\section*{Stripping charge when suppressor transport sets the coverage}

A copper film is plated for a time $T$ onto a rotating disk from a bath that contains suppressor, and is then dissolved anodically. The charge $Q$ passed during dissolution is compared with the charge $Q_0$ obtained after the same plating time in the same bath without suppressor. The ratio $Q/Q_0$ follows from the rate at which suppressor reaches the surface and from the amount needed to cover it.

\section*{Premises and conventions}

Charges are counted as positive magnitudes. Concentrations and adsorbed amounts are masses, per volume and per area respectively. The premises are as follows.

\begin{enumerate}
\item The disk has constant area $A$ and is free of suppressor at $t=0$, when plating starts.
\item Suppressor reaches each unit of disk area at the constant rate $mc$, where $c$ is its bulk concentration and $m$ its mass-transfer coefficient.
\item Every arriving molecule adsorbs until the adsorbed amount per area reaches the capacity $G$. No molecule desorbs, decomposes or is buried in the metal.
\item The covered fraction $\theta$ of the area is proportional to the adsorbed amount, and $\theta=1$ at capacity.
\item Covered area does not plate. Free area plates at the constant current density $j_0$, which is also the current density in the suppressor-free bath.
\item Copper deposition and dissolution carry all the current, with the same number of electrons per atom, and stripping removes the whole deposit.
\end{enumerate}

By premise 6 the stripping charge equals the plating charge, so $Q$ and $Q_0$ can be calculated from the plating step.

\section*{Step 1: coverage as a function of time}

Let $N(t)$ be the adsorbed amount per area. Premises 1 to 3 give $dN/dt=mc$ with $N(0)=0$ as long as $N<G$. Integration gives $N=mct$, and the capacity is reached at
\begin{equation}
t_0=\frac{G}{mc}.
\end{equation}
From then on $N=G$. Premise 4 means $\theta=N/G$, hence
\begin{equation}
\theta(t)=
\begin{cases}
t/t_0, & 0\le t\le t_0,\\
1, & t\ge t_0.
\end{cases}
\end{equation}

\section*{Step 2: charge}

At time $t$ the free area is $A(1-\theta)$. By premise 5 the current is $j_0A(1-\theta)$, and the two charges are
\begin{equation}
Q=j_0A\int_0^T\left[1-\theta(t)\right]dt,\qquad Q_0=j_0AT .
\end{equation}
The product $j_0A$ cancels in the ratio:
\begin{equation}
\frac{Q}{Q_0}=\frac1T\int_0^T\left[1-\theta(t)\right]dt .
\end{equation}
The charge ratio is therefore the time average of the free fraction of the surface.

If $T\le t_0$, the linear branch of $\theta$ holds over the whole plating time:
\begin{equation}
\frac{Q}{Q_0}=\frac1T\int_0^T\left(1-\frac{t}{t_0}\right)dt
=\frac1T\left(T-\frac{T^2}{2t_0}\right)=1-\frac{T}{2t_0}.
\end{equation}

If $T\ge t_0$, the integrand vanishes after $t_0$:
\begin{equation}
\frac{Q}{Q_0}=\frac1T\int_0^{t_0}\left(1-\frac{t}{t_0}\right)dt
=\frac1T\left(t_0-\frac{t_0}{2}\right)=\frac{t_0}{2T}.
\end{equation}

Together these are the stripping-charge law:
\begin{equation}
\frac{Q}{Q_0}=
\begin{cases}
1-\dfrac{T}{2t_0}, & T\le t_0,\\
\dfrac{t_0}{2T}, & T\ge t_0,
\end{cases}
\qquad t_0=\frac{G}{mc}.
\end{equation}

\section*{Step 3: reading the law as a calibration curve}

Define the dimensionless dose $x=T/t_0=mcT/G$ and write $R=Q/Q_0$. Then $R=1-x/2$ for $x\le1$ and $R=1/(2x)$ for $x\ge1$. At $x=1$ both branches give $R=1/2$, and both have the slope $dR/dx=-1/2$. The curve thus passes from one branch to the other without a step or a kink.

The charge ratio $R$ is plotted against the dose $x$, the only variable on which it depends in this model. It falls along a straight line until the surface is full at $x=1$, where $R=1/2$, and then levels off gradually along the hyperbola.

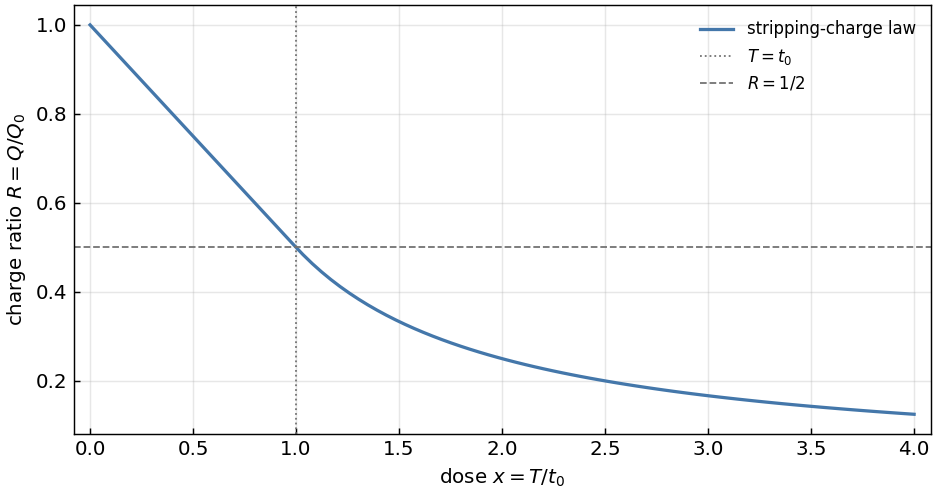

Both branches decrease with $x$, so each value $0<R<1$ belongs to one dose. Solving the branches for $x$ gives the concentration:
\begin{equation}
c=\frac{G}{mT}\,x,\qquad
x=
\begin{cases}
2(1-R), & R\ge 1/2,\\
1/(2R), & R\le 1/2.
\end{cases}
\end{equation}
If a standard and an unknown share the same $G$, $m$ and $T$, the ratio of their concentrations equals the ratio of their $x$ values. The factor $G/(mT)$ then drops out.

The response to a small relative change of concentration is $c\,dR/dc=x\,dR/dx$. It equals $-x/2$ on the first branch and $-1/(2x)$ on the second. Its magnitude rises up to $x=1$ and falls beyond, so it is largest, with the value $1/2$, where the charge has dropped to half. To work at that point, choose $T=t_0$.

For $T\ge t_0$ the charge itself is $Q=j_0At_0/2$, independent of $T$. Longer plating then lowers $R$ through $Q_0$ alone.

\section*{Step 4: the mass-transfer coefficient of the disk}

Let the disk turn at angular frequency $\omega$ in a liquid of kinematic viscosity $\nu$, in steady laminar flow, and let $z$ be the distance from its surface. For the concentration layer we take the leading near-wall term of the von K\'arm\'an flow, with the velocity towards the disk
\begin{equation}
bz^2,\qquad b=a\,\omega^{3/2}\nu^{-1/2},
\end{equation}
where $a=$ 0.51023. This velocity does not depend on the radius, so with edge effects left out of the model the concentration $u$ depends on $z$ alone. For a suppressor with diffusion coefficient $D$, the steady balance of diffusion and convection is
\begin{equation}
D\frac{d^2u}{dz^2}+bz^2\frac{du}{dz}=0 .
\end{equation}
Since every arriving molecule sticks, we set $u(0)=0$; far away $u=c$. The balance is a first-order equation for $du/dz$, with the solution
\begin{equation}
\frac{du}{dz}=u'(0)\,e^{-z^3/\ell^3},\qquad
\ell=\left(\frac{3D}{b}\right)^{1/3}
=\left(\frac{\nu}{\omega}\right)^{1/2}\left(\frac{3D}{a\nu}\right)^{1/3}.
\end{equation}
Integrating from the disk to the bulk and using $\int_0^\infty e^{-s^3}ds=\Gamma(4/3)$, where $\Gamma$ is the gamma function, gives $c=u'(0)\,\ell\,\Gamma(4/3)$. The arriving flux is $Du'(0)=mc$, so
\begin{equation}
m=\frac{D}{\ell\,\Gamma(4/3)}
=k\left(\frac{D}{\nu}\right)^{2/3}(\nu\omega)^{1/2},\qquad
k=\frac{(a/3)^{1/3}}{\Gamma(4/3)} .
\end{equation}
The coefficient is $k=$ 0.620, with $\omega$ in radians per unit time. The fill time $t_0$ therefore varies as $\omega^{-1/2}$ and as $1/c$.

\section*{Step 5: a bound on the start-up effect}

Premise 2 uses the steady flux from the first moment. Suppose instead that the liquid has the uniform concentration $c$ at $t=0$. The flux $J(t)$ then starts above $mc$, and the extra amount delivered can be bounded.

Let $d=c-u$ be the concentration deficit while the surface still accepts every molecule. With $p=e^{z^3/\ell^3}$ the transient balance reads
\begin{equation}
p\,\frac{\partial d}{\partial t}=D\frac{\partial}{\partial z}\left(p\frac{\partial d}{\partial z}\right),\qquad d(0,t)=c,\qquad d(z,0)=0\ \ (z>0).
\end{equation}
Let $cw(z)$ be the steady deficit, so that
\begin{equation}
w(z)=\frac{1}{\Gamma(4/3)}\int_{z/\ell}^{\infty}e^{-y^3}dy,\qquad w(0)=1,\qquad p\,w'=-\frac mD .
\end{equation}
Multiply the transient balance by $w$ and integrate over $z$, by parts twice on the right. The boundary terms at infinity vanish because $d$ and its slope vanish there, while $pw$ is bounded, as shown below. With $J=-D\,\partial d/\partial z$ at $z=0$, the terms at the disk leave
\begin{equation}
\frac{d}{dt}\int_0^\infty p\,w\,d\;dz=J(t)-mc .
\end{equation}
Integration over time shows that the extra amount delivered up to time $t$ is
\begin{equation}
E(t)=\int_0^\infty p\,w\,d\;dz .
\end{equation}

Two inequalities bound $E$. First, $0\le d\le cw$ by the comparison principle: $d$ and $cw$ obey the same equation and boundary values, and $d$ starts at zero. Second, with $s=z/\ell$,
\begin{equation}
p\,w=\frac{1}{\Gamma(4/3)}\int_0^\infty e^{s^3-(s+y)^3}dy\le
\frac{1}{\Gamma(4/3)}\int_0^\infty e^{-y^3}dy=1,
\end{equation}
because $(s+y)^3-s^3\ge y^3$ for $s,y\ge0$. Hence
\begin{equation}
0\le E(t)\le c\int_0^\infty w\,dz
=\frac{c\,\ell}{\Gamma(4/3)}\int_0^\infty y\,e^{-y^3}dy
=\frac{\Gamma(2/3)}{3\,\Gamma(4/3)}\,c\,\ell .
\end{equation}
The middle equality follows from exchanging the order of the two integrations.

With start-up included, the coverage is the smaller of $1$ and $(mct+E)/G$. It exceeds the coverage of Step 1 by at least zero and at most
\begin{equation}
\varepsilon=\frac{\Gamma(2/3)}{3\,\Gamma(4/3)}\,\frac{c\,\ell}{G}.
\end{equation}
Since $R$ is the time average of $1-\theta$, the ratio with start-up lies between $R-\varepsilon$ and $R$.

\section*{Numerical illustration: a PEG--PPG copolymer on a slow disk}

The bath contains 0.5 ppm of a model PEG--PPG copolymer, where ppm stands for milligrams per litre, or g/m$^3$. The disk makes 2 revolutions per second, so $\omega=2\pi f$ with $f$ the rotation frequency. The parameters of the model are assumed: a single diffusion coefficient $D=$ 2 × 10⁻⁶ cm$^2$/s, a capacity $G=$ 0.3 mg/m$^2$ and a kinematic viscosity $\nu=$ 0.01 cm$^2$/s. The results below are those of this model.

\begin{enumerate}
\item The angular frequency is 12.6 rad/s.
\item The length $\ell$ is 2.98 × 10⁴ nm, and the mass-transfer coefficient is $m=$ 7.52 × 10⁻⁴ cm/s.
\item The suppressor flux $mc$ is 0.00376 mg/(m$^2$\,s).
\item The fill time is $t_0=G/(mc)=$ 79.8 s.
\item The start-up bound is $\varepsilon=$ 0.025.
\end{enumerate}

Two plating times, one on each side of $t_0$, give the following ratios.

\begin{center}
\begin{tabular}{cccc}
\hline
$T$ (s) & Branch & $Q/Q_0$ & Lower limit with start-up \\
\hline
30 & $1-T/(2t_0)$ & 0.812 & 0.787 \\
200 & $t_0/(2T)$ & 0.199 & 0.174 \\
\hline
\end{tabular}
\end{center}

For the shorter time, the inverse formula gives $x=2(1-R)=$ 0.376 and $c=Gx/(mT)=$ 0.500 g/m$^3$, which returns the concentration of the bath. Plating for $T=t_0=$ 79.8 s would bring the stripping charge to half of $Q_0$, the point at which the ratio responds most strongly to a relative change of concentration.